\section*{Activity coefficients from ion-current ratios}

\subsection*{Premises and notation}

A liquid solution of components 1 and 2 stands in equilibrium with its vapour in an effusion cell at a fixed temperature $T$. A beam from the cell enters a mass spectrometer, which records the ion currents $I_1$ and $I_2$. The mole fractions in the liquid are $x_1$ and $x_2$, with $x_1+x_2=1$. The letter $x$ without index means $x_2$, so that $x=0$ is pure 1 and $x=1$ is pure 2.

Five premises hold throughout.
\begin{itemize}
\item The vapour is an ideal mixture of single atoms of 1 and 2.
\item The chemical potentials in the liquid do not depend on pressure.
\item The reference state of each component is its pure liquid at the same $T$. With $p_i^\circ$ the vapour pressure of pure liquid $i$, the activity is $a_i=p_i/p_i^\circ=\gamma_i x_i$.
\item Each recorded ion comes from atoms of its own element, and its current obeys
\begin{equation}
I_i=g\,S_i\,\frac{p_i}{T}.
\label{current}
\end{equation}
The factor $g$ describes the cell opening and the alignment of the beam. It is common to both components and may change from one loading to the next. The sensitivities $S_i$ have a ratio $S_2/S_1$ that is the same for all loadings.
\item The coefficients $\gamma_1$ and $\gamma_2$ are smooth functions of $x$ with finite, nonzero limits at $x=0$ and $x=1$.
\end{itemize}

Cover each solution until you have answered the question marked \emph{Predict}.

\subsection*{Problem 1. What does a current ratio measure?}

Express $I_2/I_1$ through the activity coefficients. Collect everything that does not depend on composition in one constant.

\emph{Predict:} which of the quantities $g$, $T$, $S_i$ and $p_i^\circ$ will drop out of the ratio, and which will survive in the constant?

\textbf{Solution.} Insert $p_i=p_i^\circ\gamma_i x_i$ into Eq.~(\ref{current}) and divide the current of 2 by that of 1:
\begin{equation}
\frac{I_2}{I_1}=\frac{S_2\,p_2^\circ}{S_1\,p_1^\circ}\;\frac{\gamma_2 x_2}{\gamma_1 x_1}.
\end{equation}
The common factor $g/T$ has dropped out. The sensitivities and the pure vapour pressures survive as the constant
\begin{equation}
C=\frac{S_2\,p_2^\circ}{S_1\,p_1^\circ}.
\label{constant}
\end{equation}
Multiply the current ratio by $x_1/x_2$ and take the logarithm. This defines the working quantity $Y$:
\begin{equation}
Y\equiv\ln\frac{I_2x_1}{I_1x_2}=\ln C+\ln\frac{\gamma_2}{\gamma_1}.
\label{Y}
\end{equation}
All alloys are measured at the same $T$, so the pressures $p_i^\circ$ are the same for all of them. The ratio $S_2/S_1$ is the same by premise, and hence $C$ is one constant for all alloys.

A single value of $Y$ contains three unknowns: $C$, $\gamma_1$ and $\gamma_2$. The next problem supplies the relation that separates them.

\subsection*{Problem 2. How does one ratio yield one coefficient?}

Use the Gibbs--Duhem relation to find $\ln\gamma_1$ from $Y(x)$.

\emph{Predict:} you need a change in $\gamma_1$ alone, while $Y$ contains $\gamma_2/\gamma_1$ and an unknown constant. Which operation on Eq.~(\ref{Y}) removes the constant?

\textbf{Solution.} Differentiation removes it:
\begin{equation}
dY=d\ln\gamma_2-d\ln\gamma_1.
\label{dY}
\end{equation}
At constant temperature, and with chemical potentials independent of pressure, the Gibbs--Duhem relation reads
\begin{equation}
x_1\,d\ln a_1+x_2\,d\ln a_2=0.
\end{equation}
Write $\ln a_i=\ln\gamma_i+\ln x_i$. The terms from the mole fractions cancel, because $x_1\,d\ln x_1+x_2\,d\ln x_2=dx_1+dx_2=0$. What remains is
\begin{equation}
x_1\,d\ln\gamma_1+x_2\,d\ln\gamma_2=0.
\label{GD}
\end{equation}

\emph{Predict:} if you eliminate $d\ln\gamma_2$ between Eqs.~(\ref{dY}) and (\ref{GD}), what will be the factor in front of $d\ln\gamma_1$?

Substitution of $d\ln\gamma_2=dY+d\ln\gamma_1$ gives
\begin{equation}
(x_1+x_2)\,d\ln\gamma_1+x_2\,dY=0.
\end{equation}
The factor is $x_1+x_2=1$, and so $d\ln\gamma_1=-x_2\,dY$. For pure component 1 both $a_1$ and $x_1$ equal one, hence $\ln\gamma_1=0$ there. Integration from this point gives the central result:
\begin{equation}
\ln\gamma_1(x_1)=-\int_{x_1=1}^{x_1}x_2\;d\ln\frac{I_2x_1}{I_1x_2}.
\label{main}
\end{equation}
Neither an absolute pressure nor a sensitivity appears. The integration runs from pure 1 to the alloy of interest, so the currents must be known on that stretch of compositions.

\textbf{Check on a model.} Take the two-parameter solution
\begin{equation}
\ln\gamma_1=x^2(A-B+2Bx),\qquad \ln\gamma_2=(1-x)^2(A+2Bx).
\label{margules}
\end{equation}
The derivatives are
\begin{align}
\frac{d\ln\gamma_1}{dx}&=2x(A-B+3Bx),\\
\frac{d\ln\gamma_2}{dx}&=-2(1-x)(A-B+3Bx).
\end{align}
They satisfy Eq.~(\ref{GD}). Their difference is $dY/dx=-2(A-B+3Bx)$, and Eq.~(\ref{main}) becomes
\begin{equation}
\ln\gamma_1=\int_0^x 2u(A-B+3Bu)\,du=x^2(A-B+2Bx),
\end{equation}
which is the coefficient put in.

\subsection*{Problem 3. Can the derivative of the readings be avoided?}

Equation~(\ref{main}) contains the change of $Y$. Rewrite it so that $Y$ itself appears, and show from the new form what a common error factor in all current ratios does.

\emph{Predict:} suppose every reading of $I_2/I_1$ is twice its proper value. Will $\ln\gamma_1$ rise, fall or stay?

\textbf{Solution.} Integrate by parts, with $u$ as the running value of $x_2$:
\begin{equation}
-\int_0^x u\,\frac{dY}{du}\,du=-\bigl[u\,Y(u)\bigr]_0^x+\int_0^x Y(u)\,du.
\end{equation}
The lower boundary term vanishes because $Y$ is finite at $u=0$. Therefore
\begin{equation}
\ln\gamma_1(x)=\int_0^x\bigl[Y(u)-Y(x)\bigr]du.
\label{area}
\end{equation}
This is the signed area between the curve $Y(u)$ and the horizontal line drawn at the height $Y(x)$. A factor 2 in all ratios adds $\ln 2$ to both terms in the bracket, and the difference stays. The same holds for any constant factor, including $C$.

The sign can be read from the area. If $Y$ falls steadily as component 2 is added, the curve lies above the line, and $\gamma_1>1$.

\subsection*{Problem 4. What do the readings say about component 2?}

Find $\ln\gamma_2$, the constant $C$ and the molar excess Gibbs energy $G^{\mathrm E}$ from the same curve $Y(x)$.

\emph{Predict:} from which end of the composition range must the integration for $\gamma_2$ start?

\textbf{Solution.} It starts from pure 2, where $\ln\gamma_2=0$. Equations~(\ref{dY}) and (\ref{GD}) give $d\ln\gamma_2=dY-x_2\,dY=x_1\,dY$. Integrate from $x$ to 1 and use parts again:
\begin{equation}
\ln\gamma_2(x)=-\int_x^1(1-u)\,\frac{dY}{du}\,du=(1-x)\,Y(x)-\int_x^1Y(u)\,du.
\label{gamma2}
\end{equation}
Now subtract Eq.~(\ref{area}), written as $\int_0^xY\,du-x\,Y(x)$:
\begin{equation}
\ln\gamma_2-\ln\gamma_1=Y(x)-\int_0^1Y(u)\,du.
\end{equation}

\emph{Predict:} compare this line with Eq.~(\ref{Y}). What must the last integral be?

The comparison gives
\begin{equation}
\ln C=\int_0^1Y(u)\,du.
\label{lnC}
\end{equation}
Readings over the whole range thus fix the constant that was unknown at the start. They fix the product in Eq.~(\ref{constant}), and a separate value of $S_2/S_1$ would be needed to extract $p_2^\circ/p_1^\circ$ from it.

The excess Gibbs energy follows from $G^{\mathrm E}/RT=x_1\ln\gamma_1+x_2\ln\gamma_2$. The terms in $x(1-x)Y(x)$ cancel, and
\begin{equation}
\frac{G^{\mathrm E}}{RT}=\int_0^xY(u)\,du-x\int_0^1Y(u)\,du.
\label{GE}
\end{equation}

\subsection*{Problem 5. What do a straight line and a drift produce?}

(a) Evaluate all results for $Y=b_0+b_1x$. (b) Suppose that, against the premise, $\ln(S_2/S_1)$ changes with composition by $\delta\,x$. Find the error in $\ln\gamma_1$.

\emph{Predict:} which of $b_0$ and $b_1$ will enter the activity coefficients?

\textbf{Solution.} (a) The derivative of $Y$ is $b_1$, so Eqs.~(\ref{main}) and (\ref{gamma2}) give
\begin{equation}
\ln\gamma_1=-\frac{b_1}{2}\,x_2^2,\qquad \ln\gamma_2=-\frac{b_1}{2}\,x_1^2.
\label{regular}
\end{equation}
The intercept $b_0$ does not enter. With $w=-b_1/2$ these are the equations of a symmetric one-parameter solution. Equations~(\ref{lnC}) and (\ref{GE}) become
\begin{equation}
\ln C=b_0+\frac{b_1}{2},\qquad G^{\mathrm E}=RT\,w\,x_1x_2.
\label{regular2}
\end{equation}

(b) The drift adds $\delta\,x$ to $Y$. Equation~(\ref{area}) is linear in $Y$, so the error is the area of the added term:
\begin{equation}
\Delta\ln\gamma_1=\int_0^x\delta\,(u-x)\,du=-\frac{\delta\,x^2}{2}.
\label{drift}
\end{equation}
A constant sensitivity ratio cancels whatever its value. A ratio that moves with composition does not cancel, since the integral cannot tell its change from a change in $\gamma_2/\gamma_1$.

\subsection*{Problem 6. Liquid Ga--In at 1100 K}

Let component 1 be Ga and component 2 be In. The table lists made-up current ratios for a model Ga--In liquid at 1100 K that obeys the premises above. The results describe this model. Find the activity coefficients, the activities and $G^{\mathrm E}$ at $x_{\mathrm{In}}=0.4$.

\begin{center}
\begin{tabular}{ccc}
$x_{\mathrm{In}}$ & $I_{\mathrm{In}}/I_{\mathrm{Ga}}$ & $Y$\\
\hline
0.1 & 0.930 & 2.125\\
0.3 & 3.02 & 1.953\\
0.5 & 6.08 & 1.805\\
0.7 & 12 & 1.638\\
0.9 & 39.6 & 1.482
\end{tabular}
\end{center}

\emph{Predict:} the last column falls from row to row. Will $\gamma_{\mathrm{Ga}}$ lie above or below one?

\textbf{Solution.} \emph{Step 1: the line.} The third column follows from Eq.~(\ref{Y}). Assume that $Y$ is linear in $x$ over the whole range, including the two ends without readings. Least squares with equal weights gives
\begin{equation}
b_1=\frac{\sum_k(x_k-\bar x)(Y_k-\bar Y)}{\sum_k(x_k-\bar x)^2},\qquad b_0=\bar Y-b_1\bar x,
\end{equation}
where bars denote means over the five rows. The values are $b_1=-0.801$ and $b_0=2.20$. The largest distance of a reading from the line is 0.0078 in $Y$.

\emph{Step 2: the coefficients.} The parameter is $w=-b_1/2=0.400$. Equation~(\ref{regular}) then gives, at $x_{\mathrm{In}}=0.4$,
\begin{equation}
\gamma_{\mathrm{Ga}}=e^{w x_{\mathrm{In}}^2}=1.066,\qquad
\gamma_{\mathrm{In}}=e^{w x_{\mathrm{Ga}}^2}=1.155.
\end{equation}
Both lie above one. For Ga this agrees with the area argument of Problem 3.

The fitted line falls steadily as In is added. It is plotted as $Y$ against $x_{\mathrm{In}}$ at 1100 K, together with the five readings and a horizontal line at the height of $Y$ for the alloy with $x_{\mathrm{In}}=0.4$. The triangle between the fitted and the horizontal line, from pure Ga to the alloy, has the area $\ln\gamma_{\mathrm{Ga}}=0.0640$.

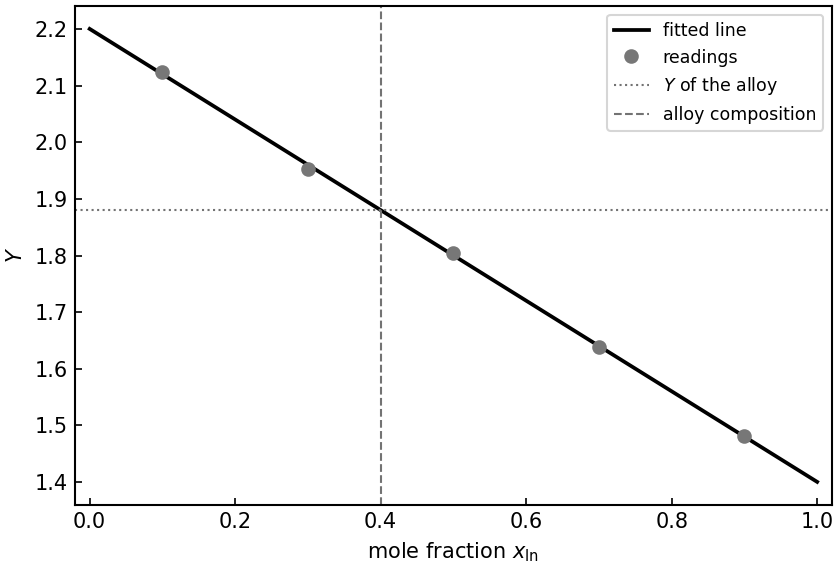

\emph{Step 3: activities and excess energy.} Multiplication by the mole fractions gives $a_{\mathrm{Ga}}=0.640$ and $a_{\mathrm{In}}=0.462$. The first number is also the ratio of the Ga pressure over the alloy to that over pure liquid Ga, although neither pressure has been measured. Equation~(\ref{regular2}) gives $G^{\mathrm E}=879$ J/mol.

\emph{Step 4: a check without the fitted line.} Join neighbouring readings by straight segments. On one segment $dY$ is proportional to $dx$, and the integral of $x\,dY$ equals the mean of the two mole fractions times the change in $Y$. Equation~(\ref{main}) then gives the change of $\ln\gamma_{\mathrm{Ga}}$ between the first and the last row:
\begin{equation}
\Delta\ln\gamma_{\mathrm{Ga}}=\sum_{k=1}^{4}\frac{x_k+x_{k+1}}{2}\,(Y_k-Y_{k+1})=0.319.
\end{equation}
The fitted line gives $w(x_5^2-x_1^2)=0.320$. The two values agree within one per cent.

\emph{Predict:} a second instrument has a different, but again constant, sensitivity ratio. Which results of this problem change?

The intercept $b_0$ and the constant $C$ change. For the readings above, $C=e^{b_0+b_1/2}=6.05$. The slope stays, and with it $\gamma_{\mathrm{Ga}}$, $\gamma_{\mathrm{In}}$, both activities and $G^{\mathrm E}$.

\emph{Step 5: the effect of a drift.} Let $\ln(S_{\mathrm{In}}/S_{\mathrm{Ga}})$ rise linearly by an assumed 0.05 from pure Ga to pure In. By Eq.~(\ref{drift}), the value of $\gamma_{\mathrm{Ga}}$ derived at $x_{\mathrm{In}}=0.4$ is then too low by 0.40 per cent.